# Which point of an activation-energy line gives the contact barrier of gated MoS₂?

**Question.** I have an n-type, atomically thin MoS$_2$ channel on 300 nm of SiO$_2$, with the substrate as gate. I take the two-terminal conductance at several temperatures and extract an activation energy $E_a$ at each gate voltage $V_G$. Below some voltage, $E_a$ is a straight line in $V_G$, but its slope is far smaller than one electronvolt per volt. Which point of the line is the barrier of the metal contact? What sets the slope, and how do oxide thickness, interface traps, temperature and barrier height change the answer?

---

**Answer.** The barrier is the value at the flat-band end of the line. For an empty channel,

$$E_a=\Phi_B+\frac{e\,(V_{FB}-V_G)}{1+C_{it}/C_{ox}},\qquad V_G\le V_{FB}. \tag{1}$$

Mobile electrons bend this line near its end. The bending is governed by one number, derived below, which tells you how cold the measurement has to be.

## Premises and conventions

- $e>0$. The barrier $\Phi_B$ is the height of the conduction-band edge at the contact above the metal's Fermi level, and it does not depend on gate voltage or temperature.
- Away from the contacts the channel has a long plateau with one-dimensional gate electrostatics. Its potential $\psi$ is zero when its band edge is level with the edge at the contact, and positive $\psi$ lowers the edge. The plateau edge therefore lies at $E=\Phi_B-e\psi$ above the Fermi level.
- $V_{FB}$ is the gate voltage for $\psi=0$ with mobile charge left out. Fixed charge, ionised dopants and the gate work function are constants contained in it.
- Traps have a constant density $D_{it}$ per energy and area, move with the band edge and stay in equilibrium. $C_{ox}=\epsilon_{ox}\epsilon_0/t$ and $C_{it}=e^2D_{it}$ are capacitances per area.
- Electrons above the highest point of the band edge are transmitted, and those below it are not. The drain bias is small compared with $kT/e$.

## Where the line comes from

Lowering the band edge by $e\psi$ fills $D_{it}e\psi$ more traps per area. For a constant trap density this holds at any temperature, because

$$\int_{-\infty}^{\infty}\left[\frac{1}{1+e^{u-s}}-\frac{1}{1+e^{u}}\right]du=s .$$

Charge balance between gate and channel, without mobile electrons, reads

$$C_{ox}(V_G-V_{FB}-\psi)=C_{it}\psi .$$

Hence $\psi=\gamma(V_G-V_{FB})$ with $\gamma=1/(1+C_{it}/C_{ox})$. Below flat band $\psi<0$, so the plateau is the highest point on the electron's path and its height is (1).

To connect height and conductance, take an effective mass $m$ and a total degeneracy $g$, spin included. With Boltzmann occupation, the one-way current per width over the plateau is

$$J=\frac{eg}{4\pi^2}\int_0^\infty\! dk_x\int_{-\infty}^{\infty}\! dk_y\,\frac{\hbar k_x}{m}\,e^{-(E+\hbar^2k^2/2m)/kT}
=\frac{eg\,kT\sqrt{2\pi mkT}}{4\pi^2\hbar^2}\,e^{-E/kT}.$$

A small bias makes the two opposite currents differ by the fraction $eV_D/kT$, so the conductance $G$ varies as $T^{1/2}e^{-E/kT}$. The activation energy is therefore defined here as

$$E_a=-\frac{d\,\ln(G/T^{1/2})}{d\beta},\qquad \beta=\frac1{kT}.$$

If you plot $\ln(G/T^p)$ instead, the slope gives $E_a+(\tfrac12-p)kT$. A plain plot of $\ln G$ thus reads too high by $kT/2$, which is 12.9 meV at 300 K.

## Dimensional analysis

With voltages multiplied by $e$, the problem contains four energies, $E$, $\Phi_B$, $e(V_{FB}-V_G)$ and $kT$, and three capacitances per area, $C_{ox}$, $C_{it}$ and

$$C_D=e^2\frac{gm}{2\pi\hbar^2},$$

which represents the band's density of states. Seven quantities with two independent dimensions leave five dimensionless groups. Choose

$$\frac{E}{kT},\quad \frac{\Phi_B}{kT},\quad \frac{e(V_{FB}-V_G)}{kT},\quad x=\frac{C_{it}}{C_{ox}},\quad \frac{C_D}{C_{ox}} .$$

When the channel is empty, $C_D$ and $kT$ drop out. What remains is $(E-\Phi_B)/e(V_{FB}-V_G)=1/(1+x)$, a function of one variable.

## Traps and oxide thickness

The two regimes of the slope factor are

$$\gamma=1-x+O(x^2)\quad(x\ll1),\qquad \gamma=\frac1x-\frac1{x^2}+O(x^{-3})\quad(x\gg1).$$

They cross at $x=1$, where the slope is half its trap-free value. This can be written as a trap density or as an oxide thickness:

$$D^*=\frac{\epsilon_{ox}\epsilon_0}{e^2t},\qquad t^*=\frac{\epsilon_{ox}\epsilon_0}{e^2D_{it}},\qquad x=\frac{D_{it}}{D^*}=\frac{t}{t^*}.$$

For $t\gg t^*$, the leading result is $E_a-\Phi_B\approx e\,t^*(V_{FB}-V_G)/t$. The gate then acts through voltage per oxide thickness.

For numbers, assume an oxide constant $\epsilon_{ox}=3.9$ and a trap density $D_{it}=$ 10¹² eV$^{-1}$cm$^{-2}$. The results below are those of this model.

| Quantity | Value |
|---|---|
| $C_{ox}$ | 1.15 × 10⁻⁸ F/cm² |
| $C_{it}$ | 1.60 × 10⁻⁷ F/cm² |
| $x$ | 13.9 |
| $\gamma$ | 0.0670 |
| $D^*$ | 7.18 × 10¹⁰ eV⁻¹cm⁻² |
| $t^*$ | 21.6 nm |

The model lies on the trap-dominated side, which accounts for the weak slope. To picture $D^*$, take the compiled bulk lattice constant $a=3.16$ Å (arXiv:1605.07067) for the layer. The hexagonal cell area is $\sqrt3a^2/2$, and $D^*$ amounts to one trap state per electronvolt in 1.61 × 10⁴ cells.

The slope also sets the penalty for misplacing flat band. An error $\Delta V$ in $V_{FB}$ shifts the inferred barrier by $e\gamma\Delta V$, here 67.0 meV for each volt. Traps reduce this penalty by the same factor as they reduce the slope.

## Gate voltage and barrier height

Equation (1) has its own voltage scale, $V_d=(1+x)\Phi_B/e$:

$$E_a=\Phi_B\left(1+\frac{V_{FB}-V_G}{V_d}\right).$$

For $V_{FB}-V_G\ll V_d$ the reading is the barrier plus a small gate term. For $V_{FB}-V_G\gg V_d$ it is $e\gamma(V_{FB}-V_G)$ plus a small barrier term. At the crossover the reading is twice the barrier. With an assumed $\Phi_B=0.2$ eV, $V_d$ is 2.98 V.

The line has an upper end too. Below flat band the valence edge is lowest at the contacts, so holes meet a barrier $E_g-\Phi_B$ there, where $E_g$ is the gap. For equal electron and hole masses and degeneracies, the two thermionic currents match when $E=E_g-\Phi_B$. On the empty-channel line this happens at

$$V_{FB}-V_G=(1+x)\frac{E_g-2\Phi_B}{e}.$$

An assumed gap of 1.6 eV puts this point 17.9 V below flat band, provided $D_{it}$ is constant over the whole interval.

## Temperature: how mobile electrons bend the line

Now restore the mobile density $n=(C_DkT/e^2)\,e^{-E/kT}$, valid for $e^{-E/kT}\ll1$. Charge balance becomes

$$C_{ox}(V_G-V_{FB}-\psi)=C_{it}\psi+en .$$

Let $E_0$ be the right-hand side of (1), and define $\lambda=C_D/(C_{ox}+C_{it})$. Then

$$E=E_0+\lambda kT\,e^{-E/kT}.$$

Set $w=(E-E_0)/kT$. The equation turns into $we^w=z$ with $z=\lambda e^{-E_0/kT}$, which defines the Lambert function $w=W(z)$:

$$E=E_0+kT\,W(z). \tag{2}$$

Thus the band edge lies *above* the empty-channel line. The Arrhenius reading does the opposite. Since $dW/dz=W/[z(1+W)]$ and $dz/d\beta=-E_0z$,

$$E_a=\frac{d(\beta E)}{d\beta}=E_0-E_0\frac{W}{1+W}=\frac{E_0}{1+W(z)}. \tag{3}$$

The reason is that $E$ rises with temperature at fixed gate voltage, and an Arrhenius slope returns $E-T\,dE/dT$. The gate slope of the band edge is reduced by the same factor, $dE/dV_G=-e\gamma/(1+W)$.

$W$ has a direct meaning. From $w=\lambda e^{-E/kT}$ it equals $C_q/(C_{ox}+C_{it})$, where $C_q=e^2n/kT$ is the quantum capacitance of the dilute electrons.

**Nearly empty channel, $z\ll1$.** Here $W=z-z^2+\dots$, so

$$E\approx E_0+\lambda kT\,e^{-E_0/kT},\qquad E_a\approx E_0\left(1-\lambda e^{-E_0/kT}\right).$$

The correction vanishes exponentially on cooling. Along the gate axis it falls by a factor $e^{-1}$ (Euler's number) for every $(1+x)kT/e$ below flat band, which is 0.386 V at 300 K.

**Mobile charge dominant, $z\gg1$.** Taking the logarithm of $we^w=z$ gives $W=\ln z-\ln W\approx\ln z-\ln\ln z$. Since $e^{-E/kT}=W/\lambda$,

$$E\approx kT\left[\ln\lambda-\ln\ln z\right],\qquad E_a\approx\frac{E_0}{1+\ln z-\ln\ln z}.$$

The Boltzmann premise requires $W\ll\lambda$. Since $\ln z=\ln\lambda-E_0/kT$ is linear in $V_G$, the edge in this regime follows the gate logarithmically, and the reading is no longer the barrier.

**Crossover, $W=1$.** The quantum capacitance then equals $C_{ox}+C_{it}$, and $z=e^1$. At $V_G=V_{FB}$ this occurs at

$$T_c=\frac{\Phi_B}{k(\ln\lambda-1)},$$

where the reading is half the barrier. Mass, degeneracy and trap density enter $T_c$ through a logarithm, while $\Phi_B$ enters linearly.

Assume $m=0.5\,m_e$ and $g=4$. The model gives $\lambda=$ 390 and $T_c=$ 467 K. At 300 K the line develops as follows.

| $V_{FB}-V_G$ (V) | $E_0$ (meV) | band edge $E$ (meV) | reading $E_a$ (meV) |
|---|---|---|---|
| 0 | 200.0 | 203.8 | 174.4 |
| 1 | 267.0 | 267.4 | 263.7 |
| 2 | 334.1 | 334.1 | 333.7 |

At flat band, temperature changes the reading:

| $T$ (K) | $W$ | reading $E_a$ (meV) |
|---|---|---|
| 200 | 0.00354 | 199.3 |
| 300 | 0.147 | 174.4 |
| 400 | 0.628 | 122.8 |

A criterion for a chosen relative error $\eta$ follows from $W/(1+W)<W<z$. It is enough that

$$T\le\frac{\Phi_B}{k\ln(\lambda/\eta)} .$$

For $\eta=0.01$ this temperature is 220 K. Alternatively, fit the straight part of the line, where $z\ll1$, and extrapolate it to $V_{FB}$.

The readings bend below the empty-channel line as the gate approaches flat band, and the warmer channel departs earlier and further, while the straight line itself ends at $\Phi_B$. The curves show $E_a$ from (3) at 300 K and 400 K together with $E_0$, for a fixed barrier of 0.2 eV, an oxide of 300 nm and a trap density of 10¹² eV$^{-1}$cm$^{-2}$, with the mass, degeneracy and oxide constant assumed above.

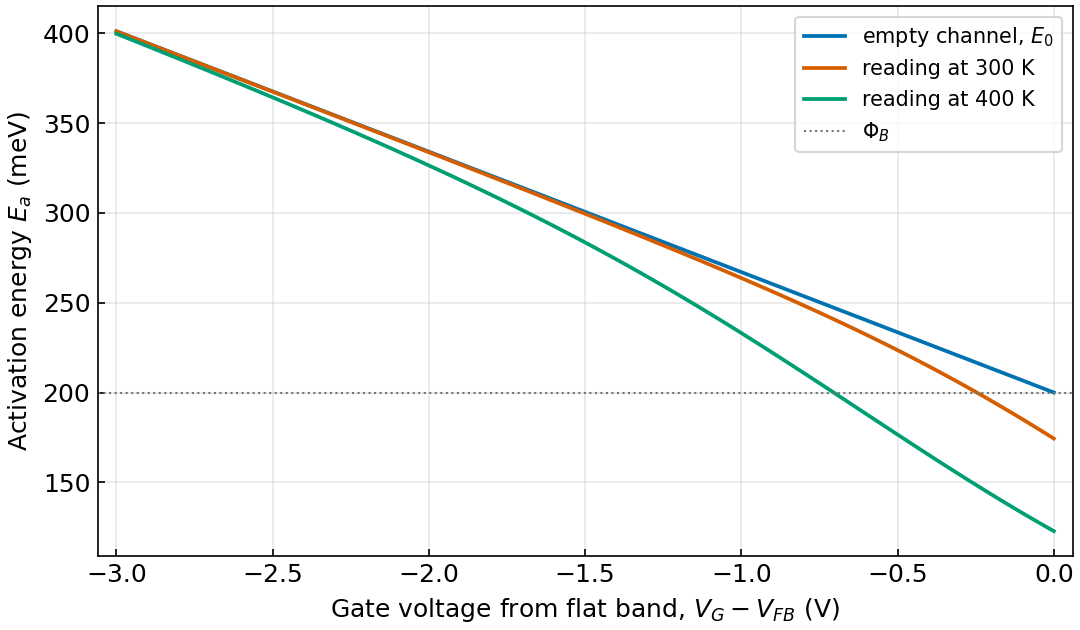

**A cleaner interface bends the line more at flat band.** Removing traps raises $\gamma$ to 1, but it also raises $\lambda$ to $C_D/C_{ox}=$ 5810. At flat band and 300 K the reading drops from 174 meV with traps to 102 meV without them, for the same barrier.

## What happens at the end of the line

With mobile electrons present, the plateau edge reaches the contact edge slightly above $V_{FB}$. Setting $E=\Phi_B$ in the charge balance gives the alignment voltage

$$V_{al}=V_{FB}+\frac{C_D}{C_{ox}}\frac{kT}{e}\,e^{-\Phi_B/kT}.$$

The shift is 0.0656 V at 300 K and vanishes exponentially on cooling. With $s=\lambda e^{-\Phi_B/kT}$, the reading just below $V_{al}$ is $(\Phi_B-kTs)/(1+s)$, or 167 meV here. Moving from $V_{FB}$ to $V_{al}$ does not repair a warm measurement.

Above $V_{al}$ the highest point is the edge at the contact, which the gate does not move. Pure thermionic emission then gives $E_a=\Phi_B$, so (1) does not continue.

Tunnelling lowers that value. For a transmission $\tau(\varepsilon)$ at longitudinal energy $\varepsilon$, measured from the Fermi level, $G/T^{1/2}\propto\beta\int\tau e^{-\beta\varepsilon}d\varepsilon$, and therefore

$$E_a=\langle\varepsilon\rangle-kT,$$

where the mean is weighted with $\tau e^{-\beta\varepsilon}$. A sharp threshold at $\Phi_B$ has mean $\Phi_B+kT$. Adding transmission below the threshold lowers the mean, and the reading falls below $\Phi_B$. Extending the line past flat band therefore does not locate the barrier.

## Two further corrections

**Trap density that varies with energy.** Let the density at depth $\varepsilon$ below the band edge be $D_{it}e^{-(\varepsilon-\Phi_B)/\varepsilon_t}$, and fill the traps sharply up to the Fermi level. With $u=E-\Phi_B$ and an empty channel,

$$e(V_{FB}-V_G)=u+x\varepsilon_t\left(1-e^{-u/\varepsilon_t}\right).$$

Expanding to second order and inverting gives

$$u\approx u_0\left[1+\frac{x}{1+x}\frac{u_0}{2\varepsilon_t}\right],\qquad u_0=e\gamma(V_{FB}-V_G).$$

The line curves upward away from flat band, while its tangent at flat band keeps the slope and intercept of (1). For an assumed $\varepsilon_t=0.5$ eV and $V_{FB}-V_G=2$ V, $u_0$ is 134 meV, the corrected form gives 151 meV and the full equation 154 meV. If the trap density curves the line, fit near flat band, at temperatures that satisfy the criterion above.

**Finite layer thickness.** If the charge and traps sit a distance $d$ inside a layer of dielectric constant $\epsilon_c$, then $1/C_{ox}$ grows by the factor $1+\delta$, with $\delta=d\,\epsilon_{ox}/(\epsilon_ct)$. To first order the slope falls by the fraction $x\delta/(1+x)$. The crossover $\delta=1$ lies at $d=t\epsilon_c/\epsilon_{ox}$.

As a model of one layer, use the compiled bulk values $c=12.294$ Å (arXiv:1605.07067) and static $\epsilon_c=6.28$ along $c$ (Pike 2018). The 2H cell holds two layers, so the midplane is at $d=c/4$. The slope changes by a fraction 5.94 × 10⁻⁴, while the crossover distance is 483 nm.

## How to read your data

1. Use $\ln(G/T^{1/2})$ at small drain bias, at temperatures that satisfy the criterion above.
2. Fit the straight part below flat band. Its slope magnitude, divided by $e$, is $\gamma$, and $C_{it}=C_{ox}(1/\gamma-1)$.
3. Evaluate that line at $V_G=V_{FB}$. The result is $\Phi_B$, with an uncertainty $e\gamma\Delta V$ from the location of flat band.